LATERAL AUTODOPING BESIDE A STRAIGHT EDGE: SOLUTION KEY

QUESTION (10 marks)

During silicon epitaxy an arsenic-doped region fills x < 0 and ends at a straight edge, x = 0. It releases a dilute arsenic-bearing species into a stagnant gas layer, 0 < z < d, where z is measured upward from the wafer. Over x > 0 the growing surface takes up the species with velocity k > 0: the net flux into the surface is k C(x,0), where C is the gas concentration. The gas stream above the layer keeps C = 0 at z = d. The layer is isothermal and in steady state, without flow or gas reactions, and nothing varies along the edge. Find the decay length of C far from the edge at 80 Torr with d = 3 mm.

Data of the model: the diffusivity is assumed to be 6 cm²/s at 1 atm and the layer temperature, and k is assumed to be 100 cm/s at 80 Torr. For a dilute gas at fixed temperature, Chapman–Enskog theory gives a diffusivity Dg inversely proportional to pressure. Hence

Dg = 57 cm²/s at 80 Torr,
s = k d/Dg = 0.526.

WRONG ATTEMPT (its answer is false)

W1. Steady diffusion requires ∂²C/∂x² + ∂²C/∂z² = 0. The form

C = A exp(−βx) sin(β(d − z)), A > 0,

satisfies this equation and vanishes at z = d.

W2. The surface takes up k C, and the diffusive flux is −Dg ∂C/∂z. Therefore

−Dg ∂C/∂z = k C at z = 0.

W3. At z = 0 the derivative is ∂C/∂z = −βA exp(−βx) cos(βd). Insertion in W2 gives

βd cot(βd) = +k d/Dg.

W4. The lowest root is βd = 1.137, which is below π/2. The decay length is 1/β = 2.64 mm.

Wrong answer: 2.64 mm.

THE SYMPTOM

Set k = 0 in W3. The lowest root becomes βd = π/2, and the decay length becomes 2d/π = 1.91 mm. The attempt therefore claims that a surface which removes dopant lets it reach farther than a surface which removes none.

The flux confirms the fault. With z upward, the vertical flux at the surface in W4 is

Jz(x,0) = −Dg ∂C/∂z = Dg β A exp(−βx) cos(βd).

Since βd lies between 0 and π/2, the cosine is positive and Jz points upward. The surface in W4 feeds the gas instead of taking dopant from it.

THE FAULTY LINE

The fault is in W2. The expression −Dg ∂C/∂z is the flux in the direction of increasing z, away from the wafer. Uptake is a flux towards the wafer, so Jz(x,0) = −k C. The correct line is

Dg ∂C/∂z = k C at z = 0.

MENDED DERIVATION

1. Surface condition (3 marks). Uptake requires Dg ∂C/∂z = k C at z = 0. The upper condition remains C = 0 at z = d.

2. Separation (2 marks). Put C = X(x) Z(z), with Z″ = −λZ and X″ = λX. Multiply the first equation by Z and integrate by parts over the layer. With Z(d) = 0 and Z′(0) = (k/Dg) Z(0), this gives

λ ∫ Z² dz = ∫ (Z′)² dz + (k/Dg) Z(0)².

The right side is positive for every nonzero Z, so λ = b² with b > 0. Boundedness as x → ∞ selects X = exp(−bx), and the upper condition selects Z = sin(b(d − z)).

3. Root condition (2 marks). At z = 0, Z′ = −b cos(bd) and Z = sin(bd). The surface condition becomes −Dg b cos(bd) = k sin(bd), or

bd cot(bd) = −k d/Dg.

4. Position of the lowest root (2 marks). Write θ = bd. The derivative of the left side is

d(θ cot θ)/dθ = (sin 2θ − 2θ)/(2 sin²θ),

which is negative for 0 < θ < π because sin 2θ < 2θ. The function θ cot θ falls from 1 at θ → 0 through 0 at θ = π/2 to −∞ at θ → π. For k > 0 the right side is negative, so there is one root in this interval, and it satisfies π/2 < θ < π. Hence

d/π < 1/b < 2d/π.

A larger k moves θ towards π and shortens the decay length, as a sink must.

This root governs the far region. By the Sturm–Liouville theorem, a square-integrable profile C(0,z) expands in the modes Z. The coefficient of the lowest mode is

A₁ = ∫ C(0,z) sin(b₁(d − z)) dz / ∫ sin²(b₁(d − z)) dz.

The lowest mode is positive throughout 0 ≤ z < d. A concentration profile that is nonnegative and not zero everywhere therefore gives A₁ > 0. The next root lies between 3π/2 and 2π, so (b₂ − b₁)d > π/2. Relative to the first term, the second falls faster than exp(−πx/(2d)), and later terms fall faster still.

5. Value (1 mark). For s = 0.526, the root is θ = 1.848, and

1/b = d/θ = 1.62 mm.

Correct answer: 1.62 mm for the model with the assumed Dg and k. It lies between the bounds d/π = 0.955 mm and 2d/π = 1.91 mm.

Check by dopant balance. In the lowest mode, the lateral flow through a section of the layer, per unit length of edge, is

Q(x) = ∫ Dg b C dz = Dg A exp(−bx)(1 − cos θ).

Its loss per unit distance is −dQ/dx = Dg b A exp(−bx)(1 − cos θ). The part Dg b A exp(−bx) leaves through the top. The remainder, −Dg b A exp(−bx) cos θ, enters the surface and is positive because θ > π/2. The surface thus takes the fraction −cos θ/(1 − cos θ) = 21.5 % of the lateral loss, and the gas stream takes the rest.

SIZE OF THE ERROR

Quantity | wrong attempt | mended result
Root | 1.137 | 1.848
Decay length | 2.64 mm | 1.62 mm
Distance for a tenfold fall | 6.07 mm | 3.74 mm
Fraction left after a further 10 mm | 0.0226 | 0.00211

The wrong decay length is too long by a factor of 1.62, an error of 62.5 %. The last row starts from a point on the surface, z = 0, in the far region where both calculations are given the same concentration. After a further 10 mm the wrong attempt overstates the gas concentration at the surface by a factor of 10.7.

The uptake flux k C(x,0) is overstated by the same factor. If the film grows at a uniform rate and retains all the arsenic it takes up, its autodoping concentration is this flux divided by the growth rate, and it carries the same error.

The decay length of the wrong attempt is compared with the mended one as k varies, with d held at 3 mm and Dg at 57 cm²/s. For small k both approach 2d/π, the value without uptake. As k grows, the wrong decay length rises and the mended one falls, so the error widens.

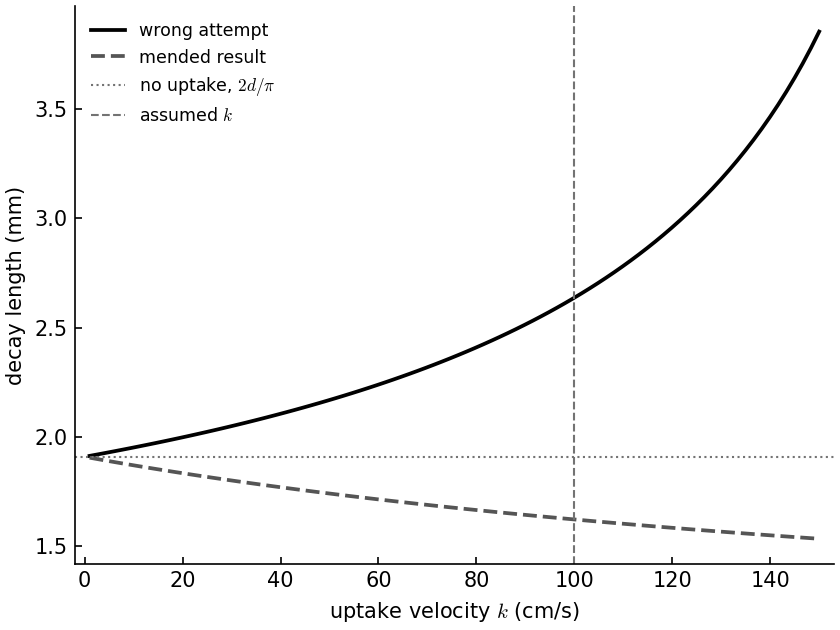

